# Substrate strain under a thin coherent SiGe layer

A coherent epilayer of thickness $h_f$ strains its wafer, of thickness $h_s$, by stretching and bending it. The premises are linear elasticity, small deflections, uniform layers, no external force or moment, and a position far from the wafer edge. Both layers are (001)-oriented and equibiaxially strained in the plane, with biaxial moduli $M_f$ and $M_s$.

Tension is positive. Depth $z$ runs from the interface ($z=0$) to the back face ($z=h_s$), and $e(z)$ is the in-plane strain relative to the bare wafer. The misfit strain $\varepsilon_m$ is the elastic strain the film would have on an unstrained wafer. The corresponding film force per width is

$$F=M_f\varepsilon_m h_f .$$

## Dimensional analysis

Strain is dimensionless and, by linearity, proportional to $\varepsilon_m$. Lengths and moduli therefore enter as ratios:

$$e=\varepsilon_m\,f(\zeta,t,\mu),\qquad \zeta=\frac{z}{h_s},\quad t=\frac{h_f}{h_s},\quad \mu=\frac{M_f}{M_s}.$$

For $t\to0$ at fixed $\mu$, the film acts as a force $F$ applied at the interface. Write $e=(F/M_sh_s)(p+q\zeta)$, since plate bending gives a linear strain profile. Force balance and moment balance about the interface require

$$p+\frac q2=-1,\qquad \frac p2+\frac q3=0,$$

so $p=-4$, $q=6$, and

$$e(z)=\frac{F}{M_sh_s}\left(-4+\frac{6z}{h_s}\right).$$

The strain is $-4F/(M_sh_s)$ at the interface and $+2F/(M_sh_s)$ at the back face. It vanishes at $z_0=2h_s/3$. The average, $-F/(M_sh_s)$, is the stretching part; bending supplies the rest. At fixed $F$, strain scales as $1/h_s$ and curvature, $6|F|/(M_sh_s^2)$, as $1/h_s^2$.

## Finite film thickness

Now let $e=\varepsilon_m(a+b\zeta)$ continue through the film, where the stress is $M_f(\varepsilon_m+e)$. Integrating stress, and stress times depth, over both layers gives

$$(1+\mu t)a+\frac{1-\mu t^2}{2}b=-\mu t,$$

$$\frac{1-\mu t^2}{2}a+\frac{1+\mu t^3}{3}b=\frac{\mu t^2}{2}.$$

The solution is

$$a=-\frac{\mu t(4+3t+\mu t^3)}{D},\qquad b=\frac{6\mu t(1+t)}{D},$$

$$D=1+4\mu t+6\mu t^2+4\mu t^3+\mu^2t^4 .$$

The actual film force is $F(1+\mu t^3)/D$, which tends to $F$ as $t\to0$. The neutral plane follows from $a+b\zeta=0$:

$$\frac{z_0}{h_s}=\frac{4+3t+\mu t^3}{6(1+t)} .$$

## Small and large regimes

Expanding the solution gives the leading terms and first corrections:

| Regime | Quantity | Expansion |
|---|---|---|
| $t\to0$ | interface strain | $-4\mu t\varepsilon_m[1+(3/4-4\mu)t]$ |
| $t\to0$ | back-face strain | $2\mu t\varepsilon_m[1+(3/2-4\mu)t]$ |
| $t\to0$ | neutral plane | $z_0=2h_s/3-h_f/6$ |
| $t\to\infty$ | strain at either face | $-\varepsilon_m[1-4/(\mu t)]$ |
| $\mu\to0$ | interface strain | $-\mu t(4+3t)\varepsilon_m[1-\mu tG]$ |
| $\mu\to\infty$ | interface strain | $-\varepsilon_m[1-(3+4t)/(\mu t^2)]$ |

Here $G=4+6t+4t^2-t^2/(4+3t)$. The $t$ limits hold $\mu$ fixed, and the $\mu$ limits hold $t$ fixed. In the thick-film limit, the wafer adopts the film's in-plane lattice spacing. Changing $\varepsilon_m$ rescales every strain without moving the neutral plane.

## Where the crossovers lie

**Interface strain.** The thin-film and thick-film leading terms have equal magnitude at $t=1/(4\mu)$. At fixed $t$, the soft-film and stiff-film terms meet at $\mu=1/[t(4+3t)]$.

**Sign of the correction.** The first thickness correction at the interface changes sign at $\mu=3/16$; at the back face it does so at $\mu=3/8$.

**Neutral plane.** Differentiating $z_0/h_s$ with respect to $t$ gives a minimum at $\mu t^2(3+2t)=1$. The plane reaches the back face at $\mu t^3=2+3t$. For larger $t$, the whole wafer has strain of one sign.

## Numbers for the SiGe layer

Take Si$_{1-x}$Ge$_x$ with $x=$ 0.3, $h_f=$ 50 nm and $h_s=$ 775 µm. For silicon, compiled values (Oses 2018) are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa. Zero normal stress gives

$$M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},$$

or 180 GPa. The model film has an assumed modulus $M_f=$ 170 GPa and an assumed misfit strain $\varepsilon_m=$ −0.012. The following results belong to this model.

| Quantity | Value |
|---|---|
| Film force per width $F$ | −102 N/m |
| Interface strain | 2.92 × 10⁻⁶ |
| Back-face strain | −1.46 × 10⁻⁶ |
| Interface stress in the wafer | 0.526 MPa |
| Neutral-plane depth, leading term | 516.7 µm |
| Shift of this plane toward the interface | 8.33 nm |
| Radius of curvature | 177 m |
| Relative correction to interface strain | −1.95 × 10⁻⁴ |

The compressive film puts the wafer's interface in tension and its back face in compression.

Keep the film fixed and thin the wafer. The first interface correction reaches a magnitude $\delta$ at

$$h_s=\frac{(4\mu-3/4)h_f}{\delta}\qquad(\mu>3/16).$$

For $\delta=$ 0.01 this thickness is 15.1 µm. Keeping the original wafer and thickening a coherent film instead gives these crossovers:

| Crossover | Film thickness |
|---|---|
| Equal thin- and thick-film terms | 205 µm |
| Neutral plane closest to the interface | 398 µm |
| Neutral plane at the back face | 1590 µm |

At the first crossover, the full solution gives an interface strain of magnitude 0.487 times $|\varepsilon_m|$. The 50 nm film lies below all three thicknesses, on the thin-film side.

Film thickness $h_f$ is varied in the plot of the full solution for the strain at both wafer faces, in units of $|\varepsilon_m|$, with $h_s=$ 775 µm, $M_f=$ 170 GPa and $M_s=$ 180 GPa held fixed. The interface strain rises, dips and rises again towards the thick-film limit, while the back face is first compressed and passes into tension at $h_f=$ 1590 µm, where the neutral plane reaches it.

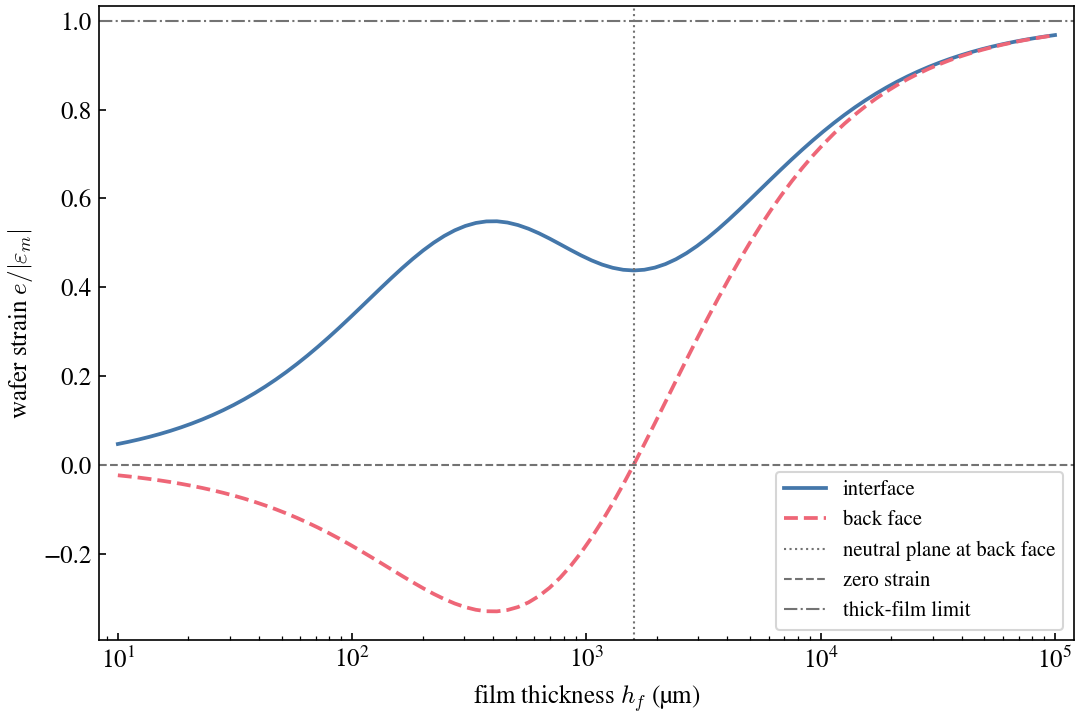

